ELEMENT POTENTIALS AND THE TEST FOR CONDENSED DEPOSITS

PROBLEM

A closed system at fixed temperature T and pressure P holds fixed amounts of several elements. They may form an ideal gas mixture and pure condensed phases.

(a) Show that every gas species is present at the gas equilibrium.
(b) Derive the equilibrium amounts in terms of one multiplier per element.
(c) Prove a lower bound on the Gibbs energy of any gas composition.
(d) Derive the necessary and sufficient condition for the gas to be stable against all condensed phases considered.
(e) Apply the condition to a model N-H-Si-F exhaust in which solid ammonium hexafluorosilicate, (NH₄)₂SiF₆, may form.

PREMISES AND CONVENTIONS

The index i labels elements, j and k label gas species, and c labels condensed phases. Amounts n are in moles, and N = Σ_j n_j is the total amount of gas. Condensed matter does not count towards N.

The number of atoms of element i in one molecule of j is a_ij. The corresponding number in one formula unit of c is a_ic. The fixed total amount of element i is b_i. A gas without condensed matter therefore obeys

    Σ_j a_ij n_j = b_i for every i.   (1)

The molar Gibbs energy of pure ideal gas j at T and the standard pressure p0 is g_j. The molar Gibbs energy of condensed phase c at T and the actual pressure P is g_c. All these energies share the same reference zero for each element. R is the gas constant.

Four premises are used.

P1. The gas is ideal. Each condensed phase is pure and has a fixed composition, and surface energies are left out.
P2. At fixed T and P, equilibrium is the minimum of the total Gibbs energy G under the element balances.
P3. At least one gas composition satisfies (1) with every n_j > 0.
P4. The rows of the matrix a_ij, taken over the gas species, are linearly independent.

"Stable" means that no state made of gas and the listed condensed phases, with the same b_i, has a lower G.

SOLUTION (a): EVERY GAS SPECIES IS PRESENT

The chemical potential of species j in an ideal mixture is

    μ_j = g_j + RT ln(n_j P/(N p0)).

With the abbreviation γ_j = g_j/RT + ln(P/p0), the Gibbs energy of the gas divided by RT is

    Φ(n) = Σ_j n_j [γ_j + ln(n_j/N)],   (2)

where a term with n_j = 0 is set to zero, its limiting value.

First differentiate (2) with respect to n_j. The explicit factor n_j gives γ_j + ln(n_j/N). The logarithms ln n_k contribute n_j/n_j = 1. The terms −ln N contribute −Σ_k n_k/N = −1. The last two contributions cancel, so

    ∂Φ/∂n_j = γ_j + ln(n_j/N) = μ_j/RT.   (3)

A minimum exists. Each molecule contains at least one element i, and (1) then gives 0 ≤ n_j ≤ b_i/a_ij. The permitted compositions thus form a closed and bounded set, on which Φ is continuous. A continuous function attains its minimum on such a set.

Suppose that at a minimum n* some species are absent. By P3 there is a permitted composition m with all m_j > 0. Consider the straight path

    n(t) = n* + t(m − n*), 0 ≤ t ≤ 1.

It satisfies (1), because both of its ends do. By (3), for t > 0,

    dΦ/dt = Σ_j (m_j − n*_j)[γ_j + ln(n_j(t)/N(t))].

For a species absent from n*, n_j(t) = t m_j, and its term tends to −∞ as t → 0. The terms of the species present in n* stay finite. Hence Φ falls when t first increases from zero, which contradicts the assumption that n* is a minimum. Every n_j is therefore positive at the minimum.

SOLUTION (b): ONE MULTIPLIER PER ELEMENT

Let d be any change of composition that conserves the elements:

    Σ_j a_ij d_j = 0 for every i.

Since all n_j are positive, a small step along d and a small step along −d are both permitted. At a minimum the slope along d must vanish:

    Σ_j d_j μ_j/RT = 0.

The vector with components μ_j/RT is thus orthogonal to every vector d in the null space of the matrix a_ij. The orthogonal complement of the null space is the row space. The vector is therefore a linear combination of the rows, with one coefficient L_i for each element:

    μ_j/RT = Σ_i a_ij L_i.   (4)

By P4 these coefficients are unique. They are dimensionless, and RT L_i is the potential of element i per mole of atoms.

Inserting the chemical potential into (4) gives

    g_j/RT + ln(n_j P/(N p0)) = Σ_i a_ij L_i,

and solving for n_j gives the first result:

    n_j = N (p0/P) exp(Σ_i a_ij L_i − g_j/RT).   (5)

Summation of (5) over all gas species, followed by division by N, gives

    Σ_j exp(Σ_i a_ij L_i − g_j/RT) = P/p0.   (6)

The balances (1) and the condition (6) supply one equation more than there are elements. The unknowns are the L_i and N, which are equally many.

The equilibrium Gibbs energy follows from (4) and (1):

    G_gas/RT = Σ_j n_j μ_j/RT = Σ_i L_i Σ_j a_ij n_j = Σ_i b_i L_i.   (7)

SOLUTION (c): A LOWER BOUND FOR ANY GAS

Keep the multipliers of the gas equilibrium fixed. Let m be any other set of gas amounts, m_j ≥ 0, with total M. It need not contain the element amounts b_i, since some atoms may have gone into condensed phases. The claim is

    Φ(m) ≥ Σ_j m_j Σ_i a_ij L_i.   (8)

If M = 0, both sides are zero. If M > 0, define the two sets of mole fractions

    x_j = n_j/N and y_j = m_j/M.

Equation (5) in the form γ_j = Σ_i a_ij L_i − ln x_j turns the difference between the sides of (8) into

    Φ(m) − Σ_j m_j Σ_i a_ij L_i = M Σ_j y_j ln(y_j/x_j).   (9)

The inequality ln z ≤ z − 1, with z = x_j/y_j, gives for the species with y_j > 0

    Σ_j y_j ln(x_j/y_j) ≤ Σ_j (x_j − y_j) ≤ 1 − 1 = 0.

The second step holds because the x_j of all species sum to 1, so a partial sum cannot exceed 1, while the positive y_j sum to 1. Reversing the sign shows that the right side of (9) is not negative. This proves (8).

Equality with M > 0 requires y_j = x_j for every j, because ln z = z − 1 holds at z = 1 alone. If m also satisfies (1), then m_j = M x_j, and comparison with n_j = N x_j in the balance of any element present gives M = N. The gas equilibrium is therefore unique.

SOLUTION (d): THE TEST FOR CONDENSED PHASES

For each possible condensed phase define the dimensionless driving force

    S_c = Σ_i a_ic L_i − g_c/RT.   (10)

The multipliers in (10) are those of the gas-only equilibrium.

Sufficiency. Assume S_c ≤ 0 for every c. Take any state with gas amounts m_j and condensed amounts n_c ≥ 0. Its element balances are

    Σ_j a_ij m_j + Σ_c a_ic n_c = b_i.   (11)

Its Gibbs energy divided by RT is Φ(m) + Σ_c n_c g_c/RT. The bound (8) gives

    G/RT ≥ Σ_i L_i Σ_j a_ij m_j + Σ_c n_c g_c/RT.

Now use (11) to replace the atoms in the gas by b_i minus the atoms in the condensed phases:

    G/RT ≥ Σ_i b_i L_i + Σ_c n_c (g_c/RT − Σ_i a_ic L_i).

With (7) and (10) this becomes

    G − G_gas ≥ −RT Σ_c n_c S_c.   (12)

Since every n_c ≥ 0 and every S_c ≤ 0, the right side is not negative. No state has a Gibbs energy below G_gas. The argument covers large amounts and several condensed phases at once, because (12) puts no limit on their size or number.

Necessity. Assume S_c > 0 for one phase c. By P4 the columns of the gas matrix span the whole space of element vectors. Numbers d_j therefore exist with

    Σ_j a_ij d_j = a_ic for every i.

Form a small amount ε > 0 of c and change the gas amounts to n_j − ε d_j. The elements are conserved. Since all n_j are positive, the new gas amounts remain positive for sufficiently small ε. By (3) and (4), the initial slope is

    (1/RT) dG/dε = g_c/RT − Σ_j d_j Σ_i a_ij L_i
                 = g_c/RT − Σ_i a_ic L_i
                 = −S_c.   (13)

This is negative, so some state with condensed matter has a lower G than the gas alone. The gas is not stable.

Both directions together give the second result:

    The gas-only equilibrium is stable if and only if
    Σ_i a_ic L_i ≤ g_c/RT for every possible pure condensed phase c.   (14)

The choice of reference zeros does not affect the test. If the zero of element i is shifted so that g_j gains Σ_i a_ij s_i and g_c gains Σ_i a_ic s_i, then L_i + s_i/RT solves the shifted equations. The exponents in (5) and the driving force (10) keep their values.

SOLUTION (e): A MODEL N-H-Si-F EXHAUST

Model and data. The gas species are N₂, H₂, NH₃, HF and SiF₄, and the one condensed phase considered is (NH₄)₂SiF₆. All reactions among them that conserve the elements are taken to reach equilibrium. The temperature is 400 K, the pressure P is 100 kPa and p0 is 100 kPa. The feed contains

    B = 0.95 mol N₂,
    A = 0.02 mol NH₃,
    C = 0.02 mol HF,
    D = 0.01 mol SiF₄.

The reference zeros of N and H are chosen so that g(N₂) = g(H₂) = 0 at this temperature. The other molar Gibbs energies are assumed parameters of the model:

    g(NH₃) = −6 kJ/mol,
    g(HF) = −275 kJ/mol,
    g(SiF₄) = −1560 kJ/mol,
    g_c = −2260 kJ/mol for the solid.

The model takes g_c as independent of pressure. The numerical results below are results of this model.

Check of P4. Order the elements as N, H, Si, F. The columns for N₂, H₂, HF and SiF₄ are (2,0,0,0), (0,2,0,0), (0,1,0,1) and (0,0,1,4). Their determinant is −4, so the four rows are linearly independent.

Gas equilibrium. The five species and four independent balances leave one reaction, 2 NH₃ → N₂ + 3 H₂. Let x be the fraction of the fed ammonia that decomposes. The balances give

    n(NH₃) = A(1 − x),
    n(N₂) = B + Ax/2,
    n(H₂) = 3Ax/2,
    n(HF) = C,
    n(SiF₄) = D,
    N = N₀ + Ax, with N₀ = A + B + C + D.

For 0 < x < 1 all five amounts are positive, so P3 holds. Equation (5) for N₂, H₂ and NH₃ eliminates L_N and L_H:

    (P/p0)² n(N₂) n(H₂)³/[n(NH₃)² N²] = exp[2(g(NH₃)/RT)].   (15)

At fixed P the logarithm of the left side has the x-derivative

    A/[2n(N₂)] + 3/x + 2/(1 − x) − 2(A/N).

Since N ≥ n(NH₃) = A(1 − x), the last term is at most 2/(1 − x) in size, and the derivative is positive. The left side rises from zero to infinity as x goes from 0 to 1. Equation (15) therefore has one root:

    x = 0.485.

The partial pressures p_j = n_j P/N are

    N₂: 94.6 kPa
    H₂: 1.44 kPa
    NH₃: 1.02 kPa
    HF: 1.98 kPa
    SiF₄: 0.990 kPa

Element potentials. Equation (4), applied in turn to N₂, H₂, HF and SiF₄, gives

    L_N = ½ ln(p(N₂)/p0) = -0.028,
    L_H = ½ ln(p(H₂)/p0) = -2.120,
    L_F = g(HF)/RT + ln(p(HF)/p0) − L_H = -84.489,
    L_Si = g(SiF₄)/RT + ln(p(SiF₄)/p0) − 4L_F = -135.722.

Test of the solid. One formula unit of (NH₄)₂SiF₆ contains two atoms of N, eight of H, one of Si and six of F. Hence

    Σ_i a_ic L_i = 2L_N + 8L_H + L_Si + 6L_F = -659.67,
    g_c/RT = -679.54,
    S_c = 19.87.

The driving force is positive. By (14), the gas-only equilibrium is unstable at 100 kPa, and the model exhaust forms solid.

Direct check. Form 0.001 mol of solid by removing NH₃, HF and SiF₄ in the ratio 2 : 2 : 1, which conserves all four elements, and keep the amounts of N₂ and H₂ fixed. Equation (2) for the remaining gas, plus the Gibbs energy of the solid, gives

    G − G_gas = −64.9 J.

The lower bound from (12) is −RT n_c S_c = −66.1 J. The change is negative and lies above the bound, as the derivation requires.

Pressure limit. The atoms of one formula unit of solid equal those of 2 NH₃ + 2 HF + SiF₄. With (4), the driving force becomes

    S_c = 2 ln(p(NH₃)/p0) + 2 ln(p(HF)/p0) + ln(p(SiF₄)/p0) − ln K,   (16)

    ln K = [g_c − 2(g(NH₃) + g(HF)) − g(SiF₄)]/RT = -41.49.

Keep the feed and temperature, and vary P. Solving (15) for the pressure gives

    P/p0 = exp(g(NH₃)/RT) n(NH₃) N/√[n(N₂) n(H₂)³].   (17)

The derivative found below (15) shows that P falls as x rises. At the same time N rises and n(NH₃) falls, while n(HF) and n(SiF₄) stay fixed. All three partial pressures in (16) therefore fall, and so does S_c. Read in the other direction, S_c rises strictly with P.

As x → 0, (17) gives P → ∞ and S_c → ∞. As x → 1, it gives P → 0 and S_c → −∞. There is thus one pressure P* at which S_c = 0. Inserting (17) into (16) and solving for x gives

    x* = 0.939,
    P* = 4.45 kPa.

For this feed at 400 K, the model gas is stable against solid (NH₄)₂SiF₆ if and only if P ≤ 4.45 kPa.

The two sides of condition (14), Σ_i a_ic L_i for the atoms in the gas and g_c/RT for the solid, are compared as functions of pressure, with the feed and T = 400 K held fixed. The gas side rises with P and crosses the constant value of the solid at P* = 4.45 kPa. To the left of the crossing the gas is stable; to the right the driving force S_c, the gap between the lines, is positive and solid forms.

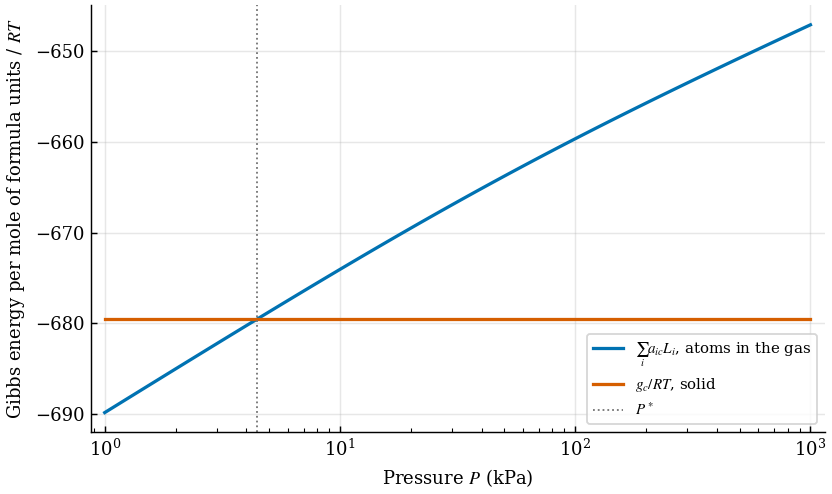

